# Garg oscillations and diabolical points in a hard-axis field

## Premises

I consider a single spin $S$ with dimensionless spin operators and $\hbar=1$. Its Hamiltonian is

$$\mathcal H=-DS_z^2+E(S_x^2-S_y^2)-hS_x,\qquad h=g\mu_BH_x,\qquad 0<E<D, \tag{1}$$

with $g>0$ and the field $H_x$ in tesla. I order the levels as $\varepsilon_0\le\varepsilon_1\le\dots$ and call $\delta=\varepsilon_1-\varepsilon_0$ the ground splitting.

Eliminating $S_z^2$ through $\mathbf S^2=S(S+1)$ gives

$$\mathcal H=k_1S_x^2+k_2S_y^2-hS_x-DS(S+1),\qquad k_1=D+E,\quad k_2=D-E. \tag{2}$$

Since $k_1>k_2>0$, the hard axis is $x$, the medium axis is $y$ and the easy axis is $z$. I abbreviate

$$\lambda=\frac{k_2}{k_1},\qquad \Delta=2k_1\sqrt{1-\lambda}=2\sqrt{2E(E+D)}. \tag{3}$$

I first obtain the zeros of $\delta$ from the interference of two tunnelling paths at large $S$, and then prove their positions for every $S$.

## The coherent-state action

For a chosen polar axis, with $|m\rangle$ the eigenstates of the spin component along it, the coherent state in the direction $(\theta,\phi)$ is

$$|\Omega\rangle=\sum_{k=0}^{2S}\binom{2S}{k}^{1/2}\cos^{2S-k}\frac\theta2\,\sin^{k}\frac\theta2\;e^{ik\phi}\,|S-k\rangle. \tag{4}$$

It is $2\pi$-periodic in $\phi$ for integer and half-integer $S$. The binomial mean of $k$ is $S(1-\cos\theta)$, so $\langle\Omega|d\Omega\rangle=iS(1-\cos\theta)\,d\phi$.

I slice $e^{-T\mathcal H}$ in imaginary time $\tau$ and insert $\frac{2S+1}{4\pi}\int d\Omega\,|\Omega\rangle\langle\Omega|=1$ between the slices. Each overlap of neighbouring states contributes $e^{-\langle\Omega|d\Omega\rangle}$. A path therefore has the weight $e^{-\mathcal A}$, with

$$\mathcal A=\int d\tau\,\big[\,iS(1-w)\dot\phi+U(w,\phi)\big],\qquad w=\cos\theta, \tag{5}$$

where $U$ is the energy of the coherent state.

I put the polar axis along $x$, so that the spin direction has the components $(w,\ \sin\theta\cos\phi,\ \sin\theta\sin\phi)$. My premise in this section and the next two is large $S$ at fixed $h/S$, so that I replace the spin in (2) by a classical vector of length $S$. Completing the square and dropping a constant,

$$U=k_1S^2\big[(w-w_0)^2+\lambda(1-w^2)\cos^2\phi\big],\qquad w_0=\frac{h}{2k_1S}. \tag{6}$$

I restrict the field to $|h|<S\Delta$, which is $w_0^2<1-\lambda$. Then $U$ has two minima, with $U=0$, at $w=w_0$ and $\phi=\pm\pi/2$.

## The two instantons

Varying (5) gives

$$iS\dot\phi=\frac{\partial U}{\partial w},\qquad iS\dot w=-\frac{\partial U}{\partial\phi}.$$

These equations conserve $U$, so a path joining the minima obeys $U=0$, or

$$(1-\lambda\cos^2\phi)\,w^2-2w_0w+w_0^2+\lambda\cos^2\phi=0.$$

A quarter of the discriminant is $-\lambda r^2\cos^2\phi$, where $r=\sqrt{1-w_0^2-\lambda\cos^2\phi}$ is real and positive in my field range. I take the root

$$w=\frac{w_0+i\sqrt\lambda\,r\cos\phi}{1-\lambda\cos^2\phi}. \tag{7}$$

The first equation of motion becomes

$$\dot\phi=-2ik_1S\big[w(1-\lambda\cos^2\phi)-w_0\big]=2k_1S\sqrt\lambda\;r\cos\phi .$$

Thus $\phi$ stays real while $w$ is complex, and the other root describes the reverse motion. Two solutions leave $\phi=-\pi/2$. On one, $\phi$ increases through $0$ to $\pi/2$. On the other, it decreases through $-\pi$ to $-3\pi/2$. By the periodicity of (4) they end in the same state.

With $U=0$ the action is $iS\int(1-w)\,d\phi$. Between the two paths both $d\phi$ and $\cos\phi$ change sign. The imaginary part of (7) is odd in $\cos\phi$ and the real part is even, so the two actions are

$$\mathcal A_\pm=W\pm i\Phi,\qquad W=S\sqrt\lambda\int_{-\pi/2}^{\pi/2}\frac{r\cos\phi\;d\phi}{1-\lambda\cos^2\phi}>0,$$

$$\Phi=S\int_{-\pi/2}^{\pi/2}\Big(1-\frac{w_0}{1-\lambda\cos^2\phi}\Big)d\phi .$$

The substitution $t=\tan\phi$ gives

$$\int_{-\pi/2}^{\pi/2}\frac{d\phi}{1-\lambda\cos^2\phi}=\int_{-\infty}^{\infty}\frac{dt}{t^2+1-\lambda}=\frac{\pi}{\sqrt{1-\lambda}}.$$

With (3) and (6), the phase is linear in the field:

$$\Phi=\pi\Big(S-\frac h\Delta\Big). \tag{8}$$

## Interference

I take two further premises for the semiclassical sum: the instantons form a dilute gas, and the fluctuations about both paths supply the same real, nonzero factor $K$. The amplitude for one passage per unit imaginary time is then

$$\Gamma=K\big(e^{-\mathcal A_+}+e^{-\mathcal A_-}\big)=2Ke^{-W}\cos\Phi .$$

Going from one minimum to the other takes an odd number $N$ of passages. Integrating over their ordered times gives $(\Gamma T)^N/N!$, and the sum over odd $N$ is $\sinh\Gamma T$. A doublet split by $\delta$ has a transfer amplitude proportional to $\sinh(\delta T/2)$, so

$$\delta=4|K|\,e^{-W}\,\Big|\cos\pi\Big(S-\frac h\Delta\Big)\Big|. \tag{9}$$

The cosine produces the Garg oscillations. The two paths cancel when $\Phi=\pi(n+\tfrac12)$, that is, at

$$h_n=\big(S-n-\tfrac12\big)\Delta,\qquad n=0,1,\dots,2S-1. \tag{10}$$

The range of $n$ follows because $|h|<S\Delta$ means $0<\Phi<2\pi S$.

## Proof for every spin

I now drop the semiclassical premises and the restriction on $h$, and work from (1) alone.

**Lemma.** Take a Hermitian tridiagonal matrix with no zero next to the diagonal. Its eigenvalue equation determines all components of an eigenvector successively from either end component. Hence the end components are nonzero and every eigenvalue is simple.

**Step 1: no level is more than twofold.** In the eigenbasis of $S_x$, the off-diagonal part of (2) comes from $k_2S_y^2$ and changes the quantum number by $\pm2$. The matrix separates into two tridiagonal chains, whose links are nonzero because $k_2>0$. By the lemma each chain contains a given energy at most once.

**Step 2: a degeneracy requires $h=h_n$.** I define an angle $0<\gamma<\pi/2$ by

$$\sin^2\gamma=\frac{2E}{k_1},\qquad\cos^2\gamma=\frac{D-E}{k_1},$$

so that $\Delta=2k_1\sin\gamma$. Eliminating $S_y^2$ from (1) gives

$$\mathcal H=-ES(S+1)+k_1\big(\sin^2\!\gamma\,S_x^2-\cos^2\!\gamma\,S_z^2\big)-hS_x .$$

I rotate about $y$ to new axes $u$ and $v$:

$$S_x=\sin\gamma\,S_u+\cos\gamma\,S_v,\qquad S_z=\cos\gamma\,S_u-\sin\gamma\,S_v .$$

The terms in $S_v^2$ cancel, and $k_1\cos2\gamma=D-3E$, which leaves

$$\mathcal H=-ES(S+1)-(D-3E)S_u^2-h\sin\gamma\,S_u+\cos\gamma\Big[\frac\Delta2(S_uS_v+S_vS_u)-hS_v\Big].$$

In the eigenbasis $|m\rangle$ of $S_u$, with $\langle m+1|S_v|m\rangle=\tfrac12\sqrt{(S-m)(S+m+1)}$, this matrix is real and tridiagonal:

$$\langle m|\mathcal H|m\rangle=-ES(S+1)-(D-3E)m^2-hm\sin\gamma, \tag{11}$$

$$\langle m+1|\mathcal H|m\rangle=\frac{\cos\gamma}{2}\sqrt{(S-m)(S+m+1)}\;\Big[\big(m+\tfrac12\big)\Delta-h\Big]. \tag{12}$$

By the lemma, a degeneracy needs one of the links (12) to vanish. With $m=S-n-1$, this happens at the $2S$ fields (10) and at no others.

A rotation by $\pi$ about $z$ reverses $h$, and $h_{2S-1-n}=-h_n$. It therefore suffices to treat $h_n\ge0$, or $n\le S-\tfrac12$.

**Step 3: at $h_n$ there are $n+1$ degenerate pairs.** One link vanishes, and the matrix splits into two blocks. I call $V$ the upper block, spanned by $m=S,\dots,S-n$.

The rotation $R=e^{-i\pi S_x}$ commutes with $\mathcal H$. It carries the axis $\mathbf u=(\sin\gamma,0,\cos\gamma)$ into $\mathbf u'=(\sin\gamma,0,-\cos\gamma)$. To show that $V$ and $RV$ share no nonzero state, I use (4) with $\mathbf u$ as polar axis. For a state with components $\psi_m$,

$$\langle\Omega|\psi\rangle=\cos^{2S}\frac\theta2\;P(\zeta),\qquad P(\zeta)=\sum_k\binom{2S}{k}^{1/2}\psi_{S-k}\,\zeta^k,\qquad\zeta=e^{-i\phi}\tan\frac\theta2 .$$

If $\psi$ lies in $V$, then $P$ has degree at most $n$, and the overlap vanishes at least as the power $2S-n$ of the angular distance from $-\mathbf u$. If $\psi$ also lies in $RV$, the overlap vanishes in the same way at $-\mathbf u'$. That point has finite $\zeta$, because $\mathbf u'\ne\mathbf u$. So $P$ has a zero of order at least $2S-n>n$, which exceeds its degree, and $\psi=0$.

Consequently, for each of the $n+1$ eigenvectors $\psi$ in $V$, the state $R\psi$ is an independent eigenvector of the same energy. Each block has a simple spectrum by the lemma. Every pair thus has one member in each block, and the remaining levels are simple.

**Step 4: these pairs are the lowest levels.** I hold $D$ and $n$ fixed and lower $E$ continuously to zero, keeping $h=h_n$. The eigenvalues move continuously and the pairs stay degenerate. No further level can meet a pair, since Step 1 forbids a threefold level and holds at $E=0$ too. The number of levels below each pair is therefore constant.

At $E=0$ I have $h_n=0$ and $\gamma=0$. The energies in $V$ are then $-Dm^2$ with $m=S,\dots,S-n$, which are the lowest $n+1$ doublets of $-DS_z^2$. The pairs are thus the lowest $n+1$ for all $0<E<D$, and in particular $\delta=0$.

## The degeneracies are cones

I set $h=h_n+\eta$ and add an easy-axis term $-h_zS_z$, with $h_z=g\mu_BH_z$. The perturbation is $-pS_u-qS_v$, where

$$p=\eta\sin\gamma+h_z\cos\gamma,\qquad q=\eta\cos\gamma-h_z\sin\gamma .$$

Let $\psi_1$ in $V$ and $\psi_2$ in the lower block be the real, normalised members of a pair. I define

$$\mu_j=\langle\psi_1|S_j|\psi_1\rangle-\langle\psi_2|S_j|\psi_2\rangle\quad(j=u,v),\qquad\kappa=\langle\psi_1|S_v|\psi_2\rangle .$$

Since $S_u$ does not connect the blocks, first-order degenerate perturbation theory splits the pair by

$$\sqrt{(p\mu_u+q\mu_v)^2+4q^2\kappa^2}. \tag{13}$$

Every $m$ in $V$ exceeds every $m$ in the lower block by at least one, so $\mu_u\ge1$. The operator $S_v$ joins the blocks through a single matrix element, between end components that are nonzero by the lemma, so $\kappa\ne0$. The quadratic form under the root is therefore positive definite. The two levels separate linearly in every direction of the $(H_x,H_z)$ plane and form a double cone, which is what defines a diabolical point.

## Result

For the Hamiltonian (1) with $0<E<D$ and any $S$, the ground splitting vanishes if and only if

$$\boxed{H_x=\big(S-n-\tfrac12\big)\Delta H,\qquad\Delta H=\frac{2\sqrt{2E(E+D)}}{g\mu_B},\qquad n=0,\dots,2S-1.}$$

These $2S$ diabolical points are equally spaced, with a period independent of $S$. Zero field is one of them when $S$ is half-integer, and lies midway between two of them when $S$ is an integer.

At the outermost point, $n=0$, the block $V$ consists of the single coherent state along $\mathbf u$. Using $\Delta\sin\gamma=4E$ in (11), the ground energy there is

$$\varepsilon_0=\varepsilon_1=-DS^2-ES(2S-1). \tag{14}$$

## Illustration: a model of Fe on Cu₂N

I model an Fe atom on Cu₂N by (1) with the assumed parameters $S$ = 2, $g$ = 2, $D$ = 1.55 meV and $E$ = 0.31 meV. The numbers below belong to this model.

Equation (3) gives $\lambda$ = 0.667 and $\Delta$ = 2.15 meV, so the period is $\Delta H$ = 18.6 T. The four diabolical points lie at ±9.28 T and ±27.8 T. Diagonalising the $5\times5$ matrix of (1) gives the splittings in the table, which I list beside the phase (8).

| $h/\Delta$ | $H_x$ (T) | $\Phi/\pi$ | $\varepsilon_1-\varepsilon_0$ (meV) | $\varepsilon_3-\varepsilon_2$ (meV) |
|---|---|---|---|---|
| 0 | 0 | 2 | 0.181 | 1.86 |
| 1/2 | 9.28 | 3/2 | 0 | 0 |
| 1 | 18.6 | 1 | 0.243 | 2.31 |
| 3/2 | 27.8 | 1/2 | 0 | 4.17 |
| 7/4 | 32.5 | 1/4 | 0.337 | 4.88 |

The ground splitting closes where $\Phi/\pi$ is a half-integer. Two pairs are degenerate at the inner point, $n=1$, and one pair at the outer point, $n=0$. At the outer point the ground doublet lies at −8.06 meV by (14). By (13), its cone opens with a slope of 0.0602 meV/T along the hard axis and 0.380 meV/T along the easy axis.

The exact ground splitting of this model is compared below with the interference factor $|\cos\Phi|$ of (9), which I scale by a constant to match $\delta$ = 0.181 meV at zero field. Both curves vanish at the marked fields $H_x$ = 9.28 T and 27.8 T and at their negatives. The two-path phase thus places the zeros exactly even for $S$ = 2, while the exact splitting between them grows with $|H_x|$, which a constant prefactor does not capture.

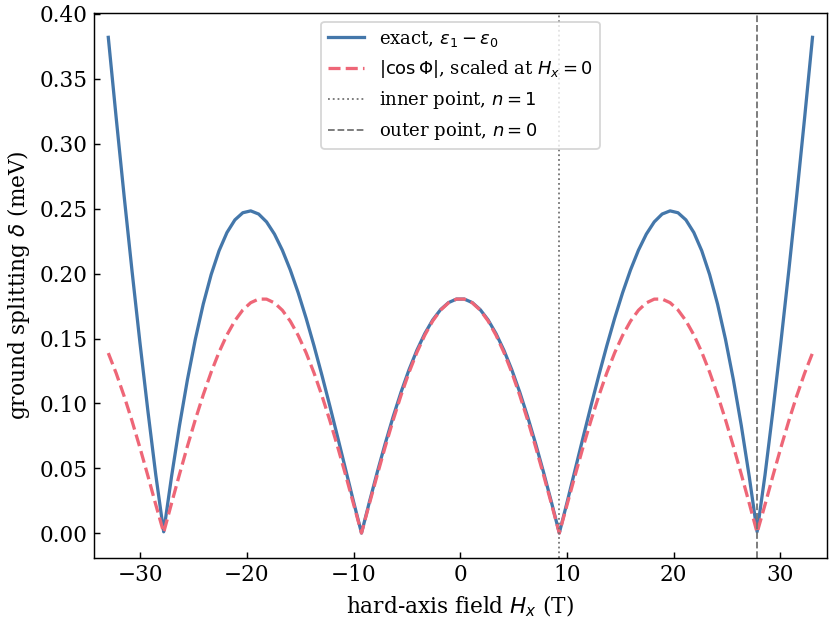

